ROUGHNESS FROM PROGRESSIVE PINNING BY OXIDE ISLANDS

Statement

A flat silicon surface loses material by the reaction 2 Si + O₂ → 2 SiO, whose product leaves as a gas. At the same time oxide islands cover a growing part of the surface. Each exposed surface element recedes at the constant speed v. An element that becomes covered is pinned and keeps its depth. The rms roughness after time t is

w(t) = (v/K) √[1 − 2Kt exp(−Kt) − exp(−2Kt)],

and it rises monotonically towards the saturation value ℓ = v/K.

For a silicon film of thickness d on a buried oxide that stops the etch, the final roughness follows when Kt is replaced by q = d/ℓ. A fraction exp(−q) of the film area is then open down to the buried oxide.

Premises and conventions

• At t = 0 the surface is flat and fully exposed.
• K is the pinning rate: in a short time dt the fraction K dt of the still exposed area becomes covered. K is constant and counts both new islands and the spreading of existing ones.
• There is no lateral etching and no unpinning. Walls between elements of different depth are vertical.
• All areas are projected on the original surface plane, so vertical walls have zero area.
• The depth z is measured downwards from the original silicon surface. The height of the oxide islands and the silicon consumed in forming them are left out of z.
• Angle brackets ⟨ ⟩ denote the average over the projected area, and w² = ⟨z²⟩ − ⟨z⟩².
• The abbreviations are x = Kt, ℓ = v/K and g(x) = 1 − 2x exp(−x) − exp(−2x). The result then reads w = ℓ √g(x).

PROBLEM 1. Exposed fraction and distribution of depths

Show that the exposed area fraction is f(t) = exp(−Kt). Show also that the pinned area is distributed over depth with the density

p(z) = (1/ℓ) exp(−z/ℓ) for 0 ≤ z < vt,

while the exposed fraction f(t) lies at the single depth z = vt.

Solution

The exposed fraction loses K f dt in the time dt. Hence df/dt = −Kf, and with f(0) = 1 this gives f = exp(−Kt).

An element that is exposed at time t has been exposed since t = 0, because pinning is permanent. It has therefore etched for the whole time t and lies at depth vt. All exposed elements thus form one common floor.

An element pinned at the earlier time t′ stopped at z = vt′. The area fraction pinned between t′ and t′ + dt′ is K exp(−Kt′) dt′. Inserting t′ = z/v and dt′ = dz/v turns it into

K exp(−Kz/v) dz/v = (1/ℓ) exp(−z/ℓ) dz,

which is the stated density. Its integral from 0 to vt is 1 − exp(−Kt). Together with the floor this adds up to 1, as an area distribution must.

The positions of the islands did not enter. Two surfaces with the same v and K therefore share the same distribution of depths, whether their islands are few and wide or many and narrow.

PROBLEM 2. Mean depth

Show that the mean depth of removed silicon is ⟨z⟩ = ℓ [1 − exp(−Kt)].

Solution

The pinned area and the floor contribute

⟨z⟩ = ∫₀^(vt) (z/ℓ) exp(−z/ℓ) dz + vt exp(−Kt).

With y = z/ℓ the upper limit becomes vt/ℓ = Kt = x. Integration by parts gives

∫₀^x y exp(−y) dy = 1 − (1 + x) exp(−x).

The floor contributes x exp(−x) in units of ℓ. The sum is

⟨z⟩/ℓ = 1 − (1 + x) exp(−x) + x exp(−x) = 1 − exp(−x).

A second route confirms this. The exposed fraction f recedes at v and the pinned part stands still, so d⟨z⟩/dt = v exp(−Kt). Integration from t = 0 returns the same expression.

The mean depth tends to ℓ for t → ∞. The length ℓ = v/K is thus the total thickness of silicon, averaged over the area, that a sufficiently thick crystal loses before it is completely covered.

PROBLEM 3. The rms roughness

Derive w(t) = ℓ √g(Kt) from the distribution of Problem 1.

Solution

The second moment has the same two contributions. In units of ℓ²,

⟨z²⟩/ℓ² = ∫₀^x y² exp(−y) dy + x² exp(−x).

Two integrations by parts give

∫₀^x y² exp(−y) dy = 2 − (2 + 2x + x²) exp(−x).

The terms in x² exp(−x) cancel, which leaves

⟨z²⟩/ℓ² = 2 − 2(1 + x) exp(−x).

The square of the mean is

⟨z⟩²/ℓ² = 1 − 2 exp(−x) + exp(−2x).

Subtraction yields

w²/ℓ² = 2 − 2 exp(−x) − 2x exp(−x) − 1 + 2 exp(−x) − exp(−2x)
= 1 − 2x exp(−x) − exp(−2x) = g(x).

The positive square root is the stated roughness.

PROBLEM 4. Growth and saturation

Show that w grows at all times t > 0, that it starts as vt √(Kt/3), and that it tends to ℓ. Identify what drives the growth.

Solution

Pinning changes no depth at the moment it happens. The moments therefore change through the motion of the floor alone, which has area f, depth vt and speed v:

d⟨z⟩/dt = v f,  d⟨z²⟩/dt = 2(vt) v f.

It follows that

dw²/dt = d⟨z²⟩/dt − 2⟨z⟩ d⟨z⟩/dt = 2 v f (vt − ⟨z⟩).

The growth is driven by the distance between the floor and the mean surface, weighted with the area that still moves. With the results of Problems 1 and 2 the same equation reads

dg/dx = 2 exp(−x) [x − 1 + exp(−x)].

The bracket vanishes at x = 0 and has the derivative 1 − exp(−x), which is positive for x > 0. The bracket is therefore positive for x > 0, and w grows throughout.

For small x the two parts of g expand as

2x exp(−x) = 2x − 2x² + x³ − …,
exp(−2x) = 1 − 2x + 2x² − (4/3)x³ + ….

The terms below third order cancel in g, and g = x³/3 + … remains. The leading term of the roughness is

w ≈ ℓ √(x³/3) = vt √(Kt/3).

For x → ∞ both x exp(−x) and exp(−2x) vanish. Hence g → 1 and w → ℓ.

The total height difference behaves differently. The first pinned elements stay at z = 0 while the floor lies at vt, so the peak-to-valley distance is vt. It grows without bound in a crystal of unlimited thickness, although w remains below ℓ. The two statements agree because the area of the floor shrinks as exp(−Kt).

PROBLEM 5. A film of finite thickness

The silicon is now a film of initial thickness d on a buried oxide. The buried oxide stops the etch and stays intact. Find the final roughness, the open area fraction and the mean thickness of the remaining silicon. Here the roughness is that of the whole upper profile, in which uncovered buried oxide counts as surface at depth d.

Solution

The results, with q = d/ℓ = Kd/v, are

final roughness: w_f = ℓ √[1 − 2q exp(−q) − exp(−2q)],
open fraction: φ = exp(−q),
mean remaining silicon: d_m = d − ℓ [1 − exp(−q)].

Proof. The floor reaches the buried oxide at the time t_d = d/v. Up to then no element has met the oxide, and the formulas for the thick crystal hold. At t_d the floor has the area fraction exp(−K t_d) = exp(−q). It stops there because no silicon is left beneath it. All other elements are already pinned. The profile is therefore frozen from t_d onwards, and its roughness and mean depth are those of Problems 2 and 3 at x = K t_d = q.

Since g increases towards 1, w_f is smaller than ℓ for every finite thickness. The value ℓ is the limit of w_f for d/ℓ → ∞.

The condition ℓ < d does not by itself keep the film closed, because exp(−d/ℓ) is positive for every finite d. If the open fraction may not exceed a chosen φ, then exp(−d/ℓ) ≤ φ requires

d ≥ ℓ ln(1/φ).

PROBLEM 6. The largest roughness relative to the film thickness

Show that the ratio r = w_f/d has a single maximum as a function of q = d/ℓ, and find it.

Solution

The maximum lies at q = 1.13, where r = 0.360. Under the premises of Problem 5, no choice of v and K gives a final roughness above this fraction of the initial thickness.

Proof. From w_f = ℓ √g(q) and d = qℓ follows r² = g(q)/q². Its derivative is

d(r²)/dq = [q g′(q) − 2g(q)]/q³ = 2H(q)/q³,

where inserting g and g′ gives

H(q) = (1 + q)[q exp(−q) + exp(−2q)] − 1.

The sign of H decides whether r rises or falls. Differentiation gives H′(q) = exp(−2q) C(q) with

C(q) = (1 + q − q²) exp(q) − (1 + 2q),
C′(q) = (2 − q − q²) exp(q) − 2,
C″(q) = (1 − 3q − q²) exp(q).

For q > 0 the factor 1 − 3q − q² decreases and changes sign once, from plus to minus. Since C′(0) = 0 and C′ → −∞, C′ first rises above zero and then falls through zero once. Since C(0) = 0 and C → −∞, the same argument shows that C changes sign once, from plus to minus. Hence H starts at H(0) = 0, rises, and then falls towards −1. It crosses zero once, and this crossing is the single maximum of r. Solving H(q) = 0 numerically gives the values above.

The ratio vanishes at both ends. For q → 0, Problem 4 gives r → √(q/3): nearly all of the film is removed before pinning begins to matter, and the bare buried oxide is flat. For q → ∞, r → 1/q: the film is much thicker than the layer ℓ that is lost.

A single maximum at q = 1.13 separates the rise of r for thin films from its fall for thick ones. The curve shows r = w_f/d against q = d/ℓ on a logarithmic axis, and no other parameter enters.

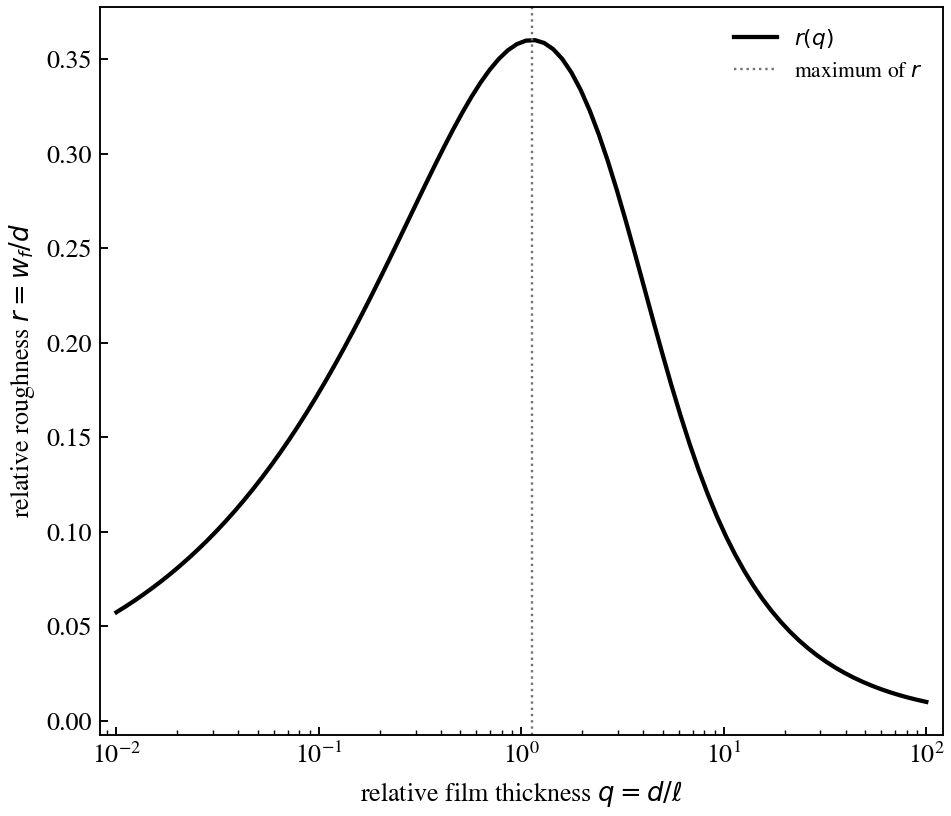

PROBLEM 7. Silicon-on-insulator film at 800 °C

A model silicon-on-insulator film has the initial thickness d = 20 nm and is held at 800 °C in oxygen at constant pressure. The etch speed v = 0.02 nm/s and the pinning rate K = 0.004 s⁻¹ are assumed for this temperature and pressure. The premises of Problem 5 apply.

(a) Compare the saturated roughness with the film thickness.
(b) Follow the surface until the floor reaches the buried oxide.
(c) Describe the final film.
(d) Find the thickness that limits the open fraction to φ = 0.001.

Solution

(a) The saturated roughness of a thick crystal would be

ℓ = v/K = 5 nm.

Its ratio to the film thickness is ℓ/d = 0.250, so that q = d/ℓ = 4. The saturated roughness is smaller than the film thickness.

(b) The floor reaches the buried oxide at t_d = d/v = 1000 s. Problems 1 to 3 give the following course, whose last row is this arrival.

t (s) | Kt | exposed fraction | mean depth (nm) | floor depth (nm) | w (nm)
100 | 0.400 | 0.670 | 1.65 | 2 | 0.600
250 | 1 | 0.368 | 3.16 | 5 | 1.80
500 | 2 | 0.135 | 4.32 | 10 | 3.32
1000 | 4 | 0.0183 | 4.91 | 20 | 4.62

The roughness reaches the fraction 0.9 of ℓ when g(Kt) = 0.9², which gives Kt = 3.65 and t = 913 s. This is earlier than t_d, so the film passes this level before it opens.

(c) The final roughness is

w_f = ℓ √g(q) = 4.62 nm,

or 0.231 of the initial thickness. This lies below the maximum ratio 0.360 of Problem 6. The silicon that remains has a mean thickness of 15.1 nm over the whole area. The fraction of the area open down to the buried oxide is exp(−q) = 0.0183.

The film is therefore perforated although its saturated roughness is smaller than its thickness. An etch stopped before t_d leaves a closed film, whose thinnest silicon measures d − vt.

(d) The condition of Problem 5 gives

d ≥ ℓ ln(1/φ) = 34.5 nm.

The film considered here is thinner than this. If its thickness and the etch speed are kept, the same limit on the open fraction requires faster pinning:

K ≥ (v/d) ln(1/φ) = 0.00691 s⁻¹.

With the smallest K that satisfies this condition, the saturated roughness becomes v/K = 2.90 nm. These numbers belong to the model film with its assumed v and K. The temperature enters through these two rates, and the comparison of roughness with thickness depends on them through the single ratio q = Kd/v.